\section{Delay-dependent linewidth from the three-level optical Bloch equations}

\subsection{Premises and conventions}

Two-photon photoemission is described by three levels. Level 1 is the occupied initial state, level 2 the intermediate state and level 3 one of the final states, with energies $E_1<E_2<E_3$. The pump of angular frequency $\omega_a$ couples 1 and 2. The probe of angular frequency $\omega_b$ couples 2 and 3. In the rotating-wave approximation the couplings are
\begin{equation}
H_{21}=\tfrac{\hbar}{2}P(t)\,e^{-i\omega_a t},\qquad
H_{32}=\tfrac{\hbar}{2}G(t)\,e^{-i\omega_b t},
\end{equation}
with real envelopes $P$ and $G$, which are Rabi frequencies. A real $G$ means that the probe is unchirped. The detunings are
\begin{equation}
\delta=\frac{E_2-E_1}{\hbar}-\omega_a,\qquad
\Delta=\frac{E_3-E_2}{\hbar}-\omega_b .
\label{eq:det}
\end{equation}
The photoelectron spectrum is the final population of level 3 as a function of $E_3$, so $\hbar\Delta$ is the final-state energy measured from $E_2+\hbar\omega_b$. All final states within the line are taken to have the same coupling to level 2.

The premises on relaxation and on the pulses are as follows.
\begin{enumerate}
\item The population of level 2 leaves the three-level system at the rate $1/T_1$. Level 3 does not decay.
\item The amplitude of level 2 therefore falls as $e^{-t/2T_1}$. Pure dephasing multiplies the coherence between 2 and 3 by a further factor $e^{-t/T_2^*}$. The decay rate of this coherence is
\begin{equation}
\frac{1}{T_2}=\frac{1}{2T_1}+\frac{1}{T_2^*}.
\label{eq:T2}
\end{equation}
\item Before the pulses only level 1 is occupied. The pump vanishes for $t>0$ and leaves the population $n$ in level 2 at $t=0$.
\item Either the probe is zero for $t<0$, or the pump is an impulse at $t=0$.
\item The probe is weak, and the population of level 3 is kept to second order in $G$.
\end{enumerate}

\subsection{Equations of motion}

Let $r_{jk}$ be the density matrix in the frame in which the optical phases are removed: $\rho_{21}=r_{21}e^{-i\omega_a t}$, $\rho_{32}=r_{32}e^{-i\omega_b t}$ and $\rho_{31}=r_{31}e^{-i(\omega_a+\omega_b)t}$. In this frame the Hamiltonian is
\begin{equation}
\frac{\tilde H}{\hbar}=
\begin{pmatrix}
0 & P/2 & 0\\
P/2 & \delta & G/2\\
0 & G/2 & \delta+\Delta
\end{pmatrix}.
\end{equation}
The elements of $\dot r=-(i/\hbar)[\tilde H,r]$, completed by the relaxation terms, that determine the population of level 3 are
\begin{align}
\dot r_{22}&=-\frac{r_{22}}{T_1}-\frac{iP}{2}(r_{12}-r_{21})-\frac{iG}{2}(r_{32}-r_{23}),\label{eq:r22}\\
\dot r_{32}&=-\Big(i\Delta+\frac1{T_2}\Big)r_{32}-\frac{iG}{2}(r_{22}-r_{33})+\frac{iP}{2}r_{31},\label{eq:r32}\\
\dot r_{33}&=-\frac{iG}{2}(r_{23}-r_{32})=-G\,\mathrm{Im}\,r_{32}.\label{eq:r33}
\end{align}
The last equality uses $r_{23}=r_{32}^*$.

At $t=0$ the elements $r_{31}$, $r_{32}$ and $r_{33}$ are zero. If the probe starts at $t=0$, nothing has coupled to level 3 before. If the pump is an impulse, levels 2 and 3 are empty before it, so the probe has nothing to act on. During the impulse the finite $G$ acts for a vanishing time.

For $t>0$ one has $P=0$. The coherence $r_{21}$ left by the pump can still generate $r_{31}$ through the probe, but $r_{31}$ enters Eq.~\eqref{eq:r32} with the factor $P$ and drops out. The coherences with level 1, their dephasing rates and the detuning $\delta$ thus have no influence on the line shape after the pump. They affect the signal through $n$ alone.

\subsection{Second order in the probe}

To zeroth order in $G$, Eq.~\eqref{eq:r22} gives $r_{22}(t)=n\,e^{-t/T_1}$. In Eq.~\eqref{eq:r32} the population $r_{33}$ is of second order and contributes to $r_{32}$ in third order. The first-order coherence is therefore
\begin{equation}
r_{32}(t)=-\frac{i n}{2}\int_0^t dt'\,G(t')\,e^{-(i\Delta+1/T_2)(t-t')}\,e^{-t'/T_1}.
\end{equation}
Insertion into Eq.~\eqref{eq:r33} and integration over all later times yield
\begin{equation}
r_{33}(\infty)=\frac n2\int_0^\infty\!dt\int_0^t\!dt'\,G(t)G(t')\cos[\Delta(t-t')]\,
e^{-(t-t')/T_2-t'/T_1}.
\label{eq:double}
\end{equation}

With Eq.~\eqref{eq:T2} the exponent becomes
\begin{equation}
-\frac{t-t'}{T_2}-\frac{t'}{T_1}
=-\frac{t+t'}{2T_1}-\frac{t-t'}{T_2^*}.
\label{eq:split}
\end{equation}
The population decay up to $t'$ and the lifetime part of the coherence decay from $t'$ to $t$ combine into one factor for each of the two times. This suggests the effective envelope
\begin{equation}
f(t)=G(t)\,e^{-t/2T_1}.
\end{equation}
The integrand is then symmetric in $t$ and $t'$ once $t-t'$ is replaced by $|t-t'|$ in the dephasing factor. Extending the inner integral to all $t'>0$ doubles the value, so that
\begin{equation}
r_{33}(\infty)=\frac n4 S(\Delta),\qquad
S(\Delta)=\int_0^\infty\!\!\int_0^\infty\!dt\,dt'\,f(t)f(t')\cos[\Delta(t-t')]\,e^{-|t-t'|/T_2^*}.
\label{eq:S}
\end{equation}

\subsection{Gaussian probe at any delay}

Let the probe be centred at the delay $\tau$,
\begin{equation}
G(t)=G_0\exp\!\Big[-\frac{(t-\tau)^2}{4\sigma^2}\Big],
\end{equation}
where $\sigma$ is the standard deviation of the intensity profile $G^2$. If the pump is not an impulse, this expression applies for $t\ge0$ and $G$ is zero before. Completing the square gives
\begin{equation}
f(t)=C\exp\!\Big[-\frac{(t-t_c)^2}{4\sigma^2}\Big],\qquad
t_c=\tau-\frac{\sigma^2}{T_1},\qquad
C^2=G_0^2\exp\!\Big(-\frac{\tau}{T_1}+\frac{\sigma^2}{2T_1^2}\Big).
\label{eq:shift}
\end{equation}
The lifetime factor leaves the width of the Gaussian unchanged. It moves the centre to an earlier time by $\sigma^2/T_1$ and rescales the height.

In Eq.~\eqref{eq:S} the two orderings of the times contribute equally. With $s=|t-t'|$ and the earlier time called $t'$,
\begin{equation}
S(\Delta)=2\int_0^\infty ds\,\cos(\Delta s)\,e^{-s/T_2^*}\int_0^\infty dt'\,f(t')f(t'+s).
\end{equation}
The sum of the two squares in the exponent is
\begin{equation}
\frac{(t'-t_c)^2+(t'+s-t_c)^2}{4\sigma^2}
=\frac{(t'+s/2-t_c)^2}{2\sigma^2}+\frac{s^2}{8\sigma^2}.
\end{equation}
The integral over $t'$ is then an error-function integral, and the line at any delay becomes
\begin{equation}
S(\Delta)=\sqrt{2\pi}\,\sigma C^2\int_0^\infty ds\,\cos(\Delta s)\,
e^{-s^2/8\sigma^2-s/T_2^*}\,
\mathrm{erfc}\!\Big(\frac{s/2-t_c}{\sqrt2\,\sigma}\Big).
\label{eq:any}
\end{equation}
Apart from the prefactor $C^2$, the delay and $T_1$ enter through $t_c$ alone. At fixed $\sigma$ and $T_2^*$, a change of $T_1$ therefore displaces the curve of linewidth against delay along the delay axis, without changing its form.

The weight multiplying $\cos(\Delta s)$ is positive, so $S$ is largest at $\Delta=0$. The full width at half maximum (FWHM) in energy is
\begin{equation}
w=2\hbar\Delta_h,\qquad S(\Delta_h)=\tfrac12S(0),
\label{eq:w}
\end{equation}
with $\Delta_h$ the smallest positive solution.

\subsection{Delays beyond the pump}

For $t_c/\sigma\to\infty$ the complementary error function in Eq.~\eqref{eq:any} tends to 2 at each $s$ and never exceeds 2. By dominated convergence the limit may be taken under the integral. The result, written over positive and negative $s$, is
\begin{equation}
S(\Delta)\to\sqrt{2\pi}\,\sigma C^2\int_{-\infty}^{\infty}ds\,e^{-i\Delta s}\,
e^{-s^2/8\sigma^2}\,e^{-|s|/T_2^*}.
\label{eq:late}
\end{equation}
The two factors are the Fourier transforms of normalised densities,
\begin{align}
e^{-s^2/8\sigma^2}&=\int_{-\infty}^{\infty}d\omega\,g(\omega)e^{i\omega s},&
g(\omega)&=\sqrt{\frac{2}{\pi}}\,\sigma\,e^{-2\sigma^2\omega^2},\\
e^{-|s|/T_2^*}&=\int_{-\infty}^{\infty}d\omega\,L(\omega)e^{i\omega s},&
L(\omega)&=\frac1\pi\,\frac{1/T_2^*}{\omega^2+(1/T_2^*)^2}.
\end{align}
The Fourier transform of $G$ has the modulus $2\sqrt\pi\,\sigma G_0e^{-\sigma^2\omega^2}$, where $\omega$ is counted from $\omega_b$. Its square is proportional to $g$, so $g$ is the normalised power spectrum of the probe. The convolution theorem turns Eq.~\eqref{eq:late} into
\begin{equation}
r_{33}(\infty)\to\frac{\pi n}{2}\sqrt{2\pi}\,\sigma G_0^2\,
e^{-\tau/T_1+\sigma^2/2T_1^2}
\int_{-\infty}^{\infty}d\omega\,g(\omega)\,L(\Delta-\omega).
\label{eq:final}
\end{equation}
The line of the intermediate state is the probe spectrum convolved with a Lorentzian. The FWHM of the two components in energy are
\begin{equation}
w_G=\frac{\sqrt{2\ln2}\,\hbar}{\sigma}=\frac{4\ln2\,\hbar}{t_p},\qquad
w_L=\frac{2\hbar}{T_2^*},
\label{eq:widths}
\end{equation}
where $t_p=2\sqrt{2\ln2}\,\sigma$ is the FWHM of the probe intensity in time. The limiting line shape contains neither $\tau$ nor $T_1$. The lifetime appears in the height, which falls as $e^{-\tau/T_1}$.

\subsection{Approach to the limit}

The part of $f$ at negative times is absent from Eq.~\eqref{eq:S} but included in Eq.~\eqref{eq:late}. Its effect can be bounded. For a real function $h(t)$ with transform $\hat h(\omega)=\int dt\,h(t)e^{i\omega t}$, the double integral of Eq.~\eqref{eq:S} taken over all times is
\begin{equation}
S[h](\Delta)=\int_{-\infty}^{\infty}d\omega\,L(\omega)\,|\hat h(\Delta+\omega)|^2 .
\end{equation}
Hence $\sqrt{S[h]}$ is a norm of $\hat h$ with the weight $L$ and obeys the triangle inequality. Since $|\hat h|\le\int|h|\,dt$ and $L$ is normalised, $\sqrt{S[h]}\le\int|h|\,dt$. Let $S_\infty$ denote the right-hand side of Eq.~\eqref{eq:late}. Taking for $h$ the part of the Gaussian $f$ at $t<0$ gives
\begin{equation}
\big|\sqrt{S}-\sqrt{S_\infty}\big|\le\varepsilon A,\qquad
A=2\sqrt\pi\,\sigma C,\qquad
\varepsilon=\tfrac12\,\mathrm{erfc}\!\Big(\frac{t_c}{2\sigma}\Big).
\end{equation}
At the line centre the integral in Eq.~\eqref{eq:late} can be done in closed form,
\begin{equation}
\frac{S_\infty(0)}{A^2}=q,\qquad
q=e^{2\sigma^2/T_2^{*2}}\,\mathrm{erfc}\!\Big(\frac{\sqrt2\,\sigma}{T_2^*}\Big).
\end{equation}
Relative to its peak value, $\sqrt{S_\infty}$ therefore differs from $\sqrt S$ by at most $\varepsilon/\sqrt q$ at every $\Delta$. The relevant distance is $t_c$, not $\tau$: a shorter lifetime requires a longer delay for the same bound.

The opposite case shows where the lifetime does broaden the line. Let the probe be constant, $G(t)=G_0$ for $t>0$. Then $f(t)f(t+s)=G_0^2e^{-t/T_1-s/2T_1}$, and Eq.~\eqref{eq:S} gives
\begin{equation}
r_{33}(\infty)=\frac{nG_0^2T_1}{2}\,\frac{1/T_2}{\Delta^2+1/T_2^2}.
\label{eq:cw}
\end{equation}
This Lorentzian has the FWHM $2\hbar/T_2$, which includes the lifetime contribution $\hbar/T_1$. Here the probe is present when the population starts at $t=0$, and the abrupt start of $f$ enters the spectrum. For a Gaussian probe in the limit $t_c/\sigma\to\infty$ the start moves out into the tail of $f$, and the lifetime contribution to the width vanishes.

\subsection{Illustration: Cu adatoms on Cu(100)}

Consider a model of an electron level in front of a Cu(100) surface that carries Cu adatoms. Scattering out of the level is assigned to $T_1$, and scattering that disturbs its phase without emptying it to $T_2^*$. The pump is an impulse at $t=0$, and the probe intensity has the FWHM $t_p=50$ fs. The pure dephasing time is assumed to be $T_2^*=60$ fs. Two assumed lifetimes are compared, $T_1=40$ fs and $T_1=20$ fs, the second representing adatoms that also open a further decay channel.

The probe has $\sigma=21.2$ fs. By Eq.~\eqref{eq:shift} its effective centre moves to earlier times by 11.3 fs for the longer lifetime and by 22.5 fs for the shorter one. Equation~\eqref{eq:widths} gives the components
\begin{equation}
w_G=36.5\ \mathrm{meV},\qquad w_L=21.9\ \mathrm{meV},
\end{equation}
and the half-maximum condition applied to their convolution gives the limiting width $w=49.6$ meV. The widths from Eqs.~\eqref{eq:any} and \eqref{eq:w} at three delays are:

\begin{center}
\begin{tabular}{lll}
\hline
Delay $\tau$ (fs) & $w$ (meV), $T_1=40$ fs & $w$ (meV), $T_1=20$ fs\\
\hline
0 & 86.7 & 97.3\\
50 & 55.8 & 60.2\\
150 & 49.6 & 49.6\\
\hline
\end{tabular}
\end{center}

At zero delay the line is wider than in the limit, and the shorter lifetime gives the larger width. At 150 fs both widths agree with the limiting value to within one part in a thousand, although the lifetimes differ by a factor of two. For the shorter lifetime the bound $\varepsilon/\sqrt q$ at this delay is 1.4 × 10⁻⁵. In this model the late line thus determines $T_2^*$ once the probe spectrum is deconvolved, while $T_1$ follows from the decay of its height with delay.

Both lines at zero delay are broader at half maximum than the late line, and the one for the shorter lifetime is the broadest. The figure shows $S(\Delta)/S(0)$ from Eq.~\eqref{eq:any} at $\tau=0$ for $T_1=40$ fs and $T_1=20$ fs, together with the limit of Eq.~\eqref{eq:late}, which is the same for both lifetimes. The probe duration $t_p=50$ fs and the dephasing time $T_2^*=60$ fs are held fixed.

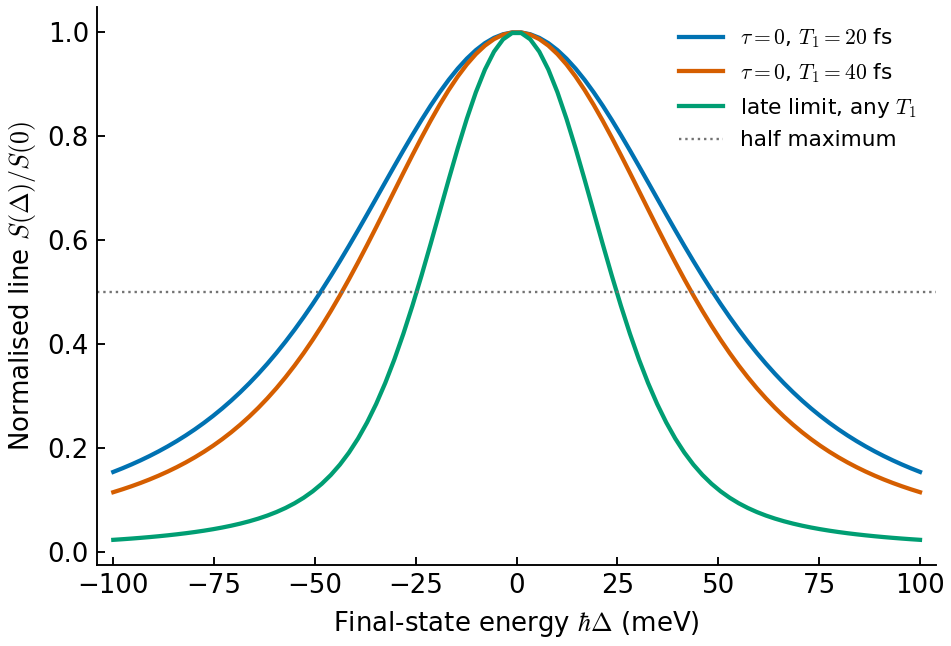

